# Overlap of even-tempered functions and the exponent ratio

At each **Predict** prompt, write down an answer before reading on.

## Premises and conventions

1. All functions share one centre, the origin of spherical coordinates $(r,\theta,\phi)$. The scalar product is $\langle f|g\rangle=\int f^*g\,d^3r$ over all space. Lengths are measured in bohr, $a_0$.
2. The angular factors are real spherical harmonics $Y_{lm}$, orthonormal on the unit sphere.
3. A primitive Gaussian with exponent $a>0$ is
$$\chi_{alm}(\mathbf r)=N_l(a)\,r^l e^{-ar^2}\,Y_{lm}(\theta,\phi),$$
where the positive constant $N_l(a)$ gives it unit norm.
4. An even-tempered set consists of $K\ge2$ such functions with the same $l$ and $m$ and with exponents
$$a_k=\alpha\beta^k,\qquad k=0,1,\dots,K-1,\qquad \alpha>0,\quad\beta>1.$$
Its members are written $\chi_k$, and its overlap matrix is $S_{jk}=\langle\chi_j|\chi_k\rangle$.

## Step 1. Separate the angles

> **Predict.** Can an s Gaussian and a d Gaussian on the same centre have a nonzero overlap for some choice of exponents?

The volume element is $r^2\,dr\,d\Omega$, and each function is a radial factor times an angular factor. The integral therefore splits into two, and by premise 2 the angular one equals $\delta_{ll'}\delta_{mm'}$:

$$\langle\chi_{alm}|\chi_{bl'm'}\rangle=\delta_{ll'}\delta_{mm'}\,N_l(a)N_l(b)\int_0^\infty r^{2l+2}e^{-(a+b)r^2}\,dr. \tag{1}$$

Functions of different $l$ or $m$ are orthogonal whatever their exponents. The radial factor does not contain $m$, so a set of complete shells has an overlap matrix made of $2l+1$ identical blocks. We treat one block and drop the labels $l$ and $m$ from $\chi$.

## Step 2. Do the radial integral

Define

$$p=l+\tfrac32,\qquad I_p(u)=\int_0^\infty r^{2p-1}e^{-ur^2}\,dr\quad(u>0).$$

Since $2p-1=2l+2$, the integral in (1) is $I_p(a+b)$.

> **Predict.** The quantity $u$ is an inverse squared length. What power of $u$ must $I_p(u)$ carry?

The integral has the dimension of length to the power $2p$, which calls for $u^{-p}$. To find the coefficient, substitute $t=ur^2$. Then $r\,dr=dt/(2u)$ and $r^{2p-2}=(t/u)^{p-1}$, so Euler's integral for the gamma function gives

$$I_p(u)=\frac{1}{2u^p}\int_0^\infty t^{p-1}e^{-t}\,dt=\frac{\Gamma(p)}{2u^p}. \tag{2}$$

## Step 3. Normalise and combine

Setting $b=a$ in (1), unit norm requires $N_l(a)^2I_p(2a)=1$. By (2),

$$N_l(a)=\left[\frac{2\,(2a)^p}{\Gamma(p)}\right]^{1/2}. \tag{3}$$

> **Predict.** Does the gamma function survive in the overlap of two normalised functions?

It cancels, because each of the two normalisation constants contributes $\Gamma(p)^{-1/2}$ and the integral contributes $\Gamma(p)$:

$$\langle\chi_a|\chi_b\rangle=\frac{2\,(2a)^{p/2}(2b)^{p/2}}{\Gamma(p)}\cdot\frac{\Gamma(p)}{2\,(a+b)^p}=\left[\frac{2\sqrt{ab}}{a+b}\right]^{l+3/2}. \tag{4}$$

The bracket is the geometric mean of the two exponents divided by their arithmetic mean.

## Step 4. Bring out the ratio

> **Predict.** What happens to (4) when both exponents are doubled?

Numerator and denominator of the bracket both double, and the overlap stays the same. To display the ratio, divide both by $\sqrt{ab}$ and put $x=\tfrac12\ln(a/b)$, so that $\sqrt{a/b}=e^x$:

$$\frac{2\sqrt{ab}}{a+b}=\frac{2}{\sqrt{a/b}+\sqrt{b/a}}=\frac{2}{e^x+e^{-x}}=\operatorname{sech}x.$$

Hence

$$\langle\chi_a|\chi_b\rangle=\operatorname{sech}^{p}\!\left(\tfrac12\ln\frac ab\right). \tag{5}$$

At fixed $l$ the overlap depends only on the exponent ratio. The function $\operatorname{sech}x$ is even and positive, equals 1 at $x=0$, and decreases strictly with $|x|$. The overlap therefore lies between 0 and 1 for unequal exponents and falls as $|\ln(a/b)|$ grows. At a fixed ratio other than 1 it also falls with increasing $l$, since a number below 1 is raised to a higher power.

## Step 5. Insert the even-tempered exponents

> **Predict.** How many different values occur among the $K^2$ entries of $S$?

By premise 4, $a_j/a_k=\beta^{\,j-k}$, and $\alpha$ has cancelled. Equation (5) becomes

$$\boxed{S_{jk}=\operatorname{sech}^{\,l+3/2}\!\left[\frac{(j-k)\ln\beta}{2}\right]} \tag{6}$$

Because sech is even, $S_{jk}=s_{|j-k|}$ with $s_q=\operatorname{sech}^p(\tfrac12q\ln\beta)$. There are $K$ different values, $1=s_0>s_1>\dots>s_{K-1}>0$. For $K=4$,

$$S=\begin{pmatrix}1&s_1&s_2&s_3\\ s_1&1&s_1&s_2\\ s_2&s_1&1&s_1\\ s_3&s_2&s_1&1\end{pmatrix}.$$

A matrix that is constant along each diagonal is called a Toeplitz matrix. Thus $S$ is a symmetric Toeplitz matrix, fixed by $l$, $\beta$ and $K$ and independent of $\alpha$.

> **Predict.** Can an increasing sequence of exponents that is not geometric also give a Toeplitz matrix?

It cannot. In a Toeplitz matrix all overlaps between neighbours are equal. By the strict decrease found in Step 4, equal overlaps imply equal ratios $a_{k+1}/a_k>1$, and a sequence with a constant ratio is geometric.

## Step 6. Find the symmetry behind the result

> **Predict.** Which operation on space multiplies every Gaussian exponent by the same factor?

A dilation does. For $\eta>0$ define

$$(U_\eta f)(\mathbf r)=\eta^{3/2}f(\eta\mathbf r).$$

The substitution $\mathbf r'=\eta\mathbf r$, with $d^3r'=\eta^3d^3r$, shows that $\langle U_\eta f|U_\eta g\rangle=\langle f|g\rangle$. Applied to a Gaussian, $U_\eta$ turns the exponent $a$ into $\eta^2a$ and supplies the factor $\eta^{3/2}\eta^l=\eta^p$. By (3), $\eta^pN_l(a)=N_l(\eta^2a)$, so

$$U_\eta\chi_a=\chi_{\eta^2a}.$$

The choice $\eta^2=\alpha'/\alpha$ carries the whole set into the one that starts at $\alpha'$, with all overlaps preserved. The choice $\eta^2=\beta$ carries $\chi_k$ into $\chi_{k+1}$ and gives $S_{j+1,k+1}=S_{jk}$, which is the Toeplitz property.

The size of the functions does depend on $\alpha$. From (2) and $\Gamma(p+1)=p\,\Gamma(p)$, the root-mean-square radius $r_k$ of $\chi_k$ obeys

$$r_k^2=\frac{I_{p+1}(2a_k)}{I_p(2a_k)}=\frac{p}{2\alpha\beta^k}. \tag{7}$$

So $\alpha$ sets the length scale of the set, and $\beta$ sets the spacing of its radii on a logarithmic axis.

## Step 7. Repeat for Slater functions

A Slater function with exponent $\zeta>0$ and integer $n\ge l+1$ is

$$\varphi_\zeta=M_n(\zeta)\,r^{n-1}e^{-\zeta r}\,Y_{lm},$$

with $M_n(\zeta)>0$ fixed by unit norm. Take two of them on the same centre with the same $n$, $l$ and $m$.

> **Predict.** Which power replaces $l+\tfrac32$? Count dimensions as in Step 2.

The radial integrand is now $r^{2n}e^{-ur}$, and $u$ is an inverse length, so the power is $2n+1$. The substitution $t=ur$ gives

$$\int_0^\infty r^{2n}e^{-ur}\,dr=\frac{(2n)!}{u^{2n+1}},\qquad M_n(\zeta)=\left[\frac{(2\zeta)^{2n+1}}{(2n)!}\right]^{1/2},$$

where the second formula follows from the first with $u=2\zeta$. With $u=\zeta+\zeta'$ the factorials cancel in the overlap:

$$\langle\varphi_\zeta|\varphi_{\zeta'}\rangle=\frac{(4\zeta\zeta')^{n+1/2}}{(\zeta+\zeta')^{2n+1}}=\left[\frac{2\sqrt{\zeta\zeta'}}{\zeta+\zeta'}\right]^{2n+1}.$$

The bracket is that of Step 4, so the exponents $\zeta_k=\alpha\beta^k$ give

$$S^{\text{Slater}}_{jk}=\operatorname{sech}^{\,2n+1}\!\left[\frac{(j-k)\ln\beta}{2}\right]. \tag{8}$$

For $n=l+1$ the power is $2l+3=2p$. At equal $\beta$, each entry of this Slater matrix is then the square of the corresponding Gaussian entry.

## Step 8. Draw the consequence for linear dependence

Return to the Gaussians. For real coefficients $c_k$,

$$\mathbf c^{\mathsf T}S\,\mathbf c=\Big\|\sum_kc_k\chi_k\Big\|^2.$$

Suppose the sum vanished with some coefficient nonzero. Divide its radial part by that of the contributing function with the smallest exponent, and let $r\to\infty$. All other terms tend to zero, which forces the coefficient of that function to vanish, a contradiction. Hence $S$ is positive definite, and its smallest eigenvalue $\lambda_{\min}$ is positive.

> **Predict.** Can a change of $\alpha$ raise a small $\lambda_{\min}$? What happens as $\beta\to1$?

The matrix does not contain $\alpha$, so neither do its eigenvalues. For the dependence on $\beta$, use Rayleigh's principle: $\lambda_{\min}$ is the minimum of $\mathbf c^{\mathsf T}S\,\mathbf c$ over unit vectors. The trial vector $(1,-1,0,\dots,0)/\sqrt2$ gives $\lambda_{\min}\le1-s_1$.

Integrating $\tanh x\le x$ from zero to $x\ge0$ gives $\ln\cosh x\le x^2/2$. Together with $e^{-y}\ge1-y$ this yields $\operatorname{sech}^px\ge e^{-px^2/2}\ge1-px^2/2$. At $x=\tfrac12\ln\beta$,

$$0<\lambda_{\min}\le1-s_1\le\frac p8(\ln\beta)^2. \tag{9}$$

The smallest eigenvalue therefore tends to zero as $\beta\to1$. A combination of unit norm along its eigenvector needs a coefficient vector of length $\lambda_{\min}^{-1/2}$, which grows without bound in that limit.

## Numerical illustration: a model d set for copper

Take a model set of five d shells on a copper atom, so that $l=2$, $p=7/2$ and $K=5$. Assume $\alpha$ = 0.2 $a_0^{-2}$ and $\beta$ = 3. For comparison, assume a second starting exponent $\alpha'$ = 0.8 $a_0^{-2}$, four times the first, with the same $\beta$. The numbers below are properties of these model sets.

> **Predict.** Which of the exponents, radii and overlaps change on going from $\alpha$ to $\alpha'$, and by what factors?

The exponents are multiplied by four, the radii are halved according to (7), and the overlaps (6) are unchanged. Primes mark the second set.

| $k$ | $a_k$ ($a_0^{-2}$) | $r_k$ ($a_0$) | $a'_k$ ($a_0^{-2}$) | $r'_k$ ($a_0$) | $S_{0k}=s_k$, both sets |
|---|---|---|---|---|---|
| 0 | 0.200 | 2.96 | 0.800 | 1.48 | 1 |
| 1 | 0.600 | 1.71 | 2.40 | 0.854 | 0.604 |
| 2 | 1.80 | 0.986 | 7.20 | 0.493 | 0.167 |
| 3 | 5.40 | 0.569 | 21.6 | 0.285 | 0.0311 |
| 4 | 16.2 | 0.329 | 64.8 | 0.164 | 0.00496 |

The last column fixes the whole $5\times5$ block, which occurs once for each of the five values of $m$. By (8), 3d Slater functions ($n=3$, power 7) with the same ratio have the neighbour overlap $s_1^2$ = 0.365.

Diagonalising the Gaussian block gives eigenvalues from 0.128 to 2.27 for both sets. The chain (9) reads 0.128 ≤ 0.396 ≤ 0.528.

> **Predict.** Keep five shells and lower the ratio to an assumed $\beta$ = 1.5. Which way do $s_1$ and $\lambda_{\min}$ move?

The neighbour overlap rises to 0.931, and $\lambda_{\min}$ falls to 3.72 × 10⁻⁴, below its bound $1-s_1$ = 0.0689. The length of the coefficient vector for the corresponding unit-norm combination grows from 2.79 to 51.8, whatever the value of $\alpha$.

The smallest eigenvalue falls far more steeply than either bound in (9) as $\beta$ approaches 1. The plot shows $\lambda_{\min}$, $1-s_1$ and $\tfrac p8(\ln\beta)^2$ on a logarithmic scale against $\beta$ for $l=2$, $K=5$ and any $\alpha$, with the two model ratios $\beta$ = 1.5 and $\beta$ = 3 marked. The two bounds merge at small $\beta$, but the set is much closer to linear dependence than they suggest: $1-s_1$ exceeds $\lambda_{\min}$ by a factor of 3.08 at the larger ratio and 185 at the smaller.

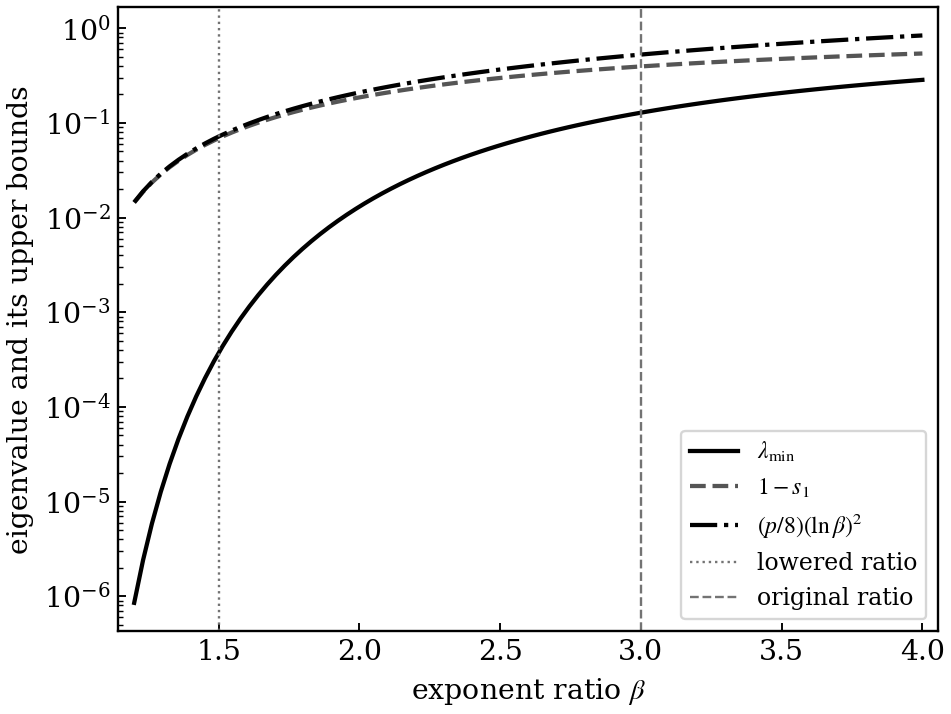

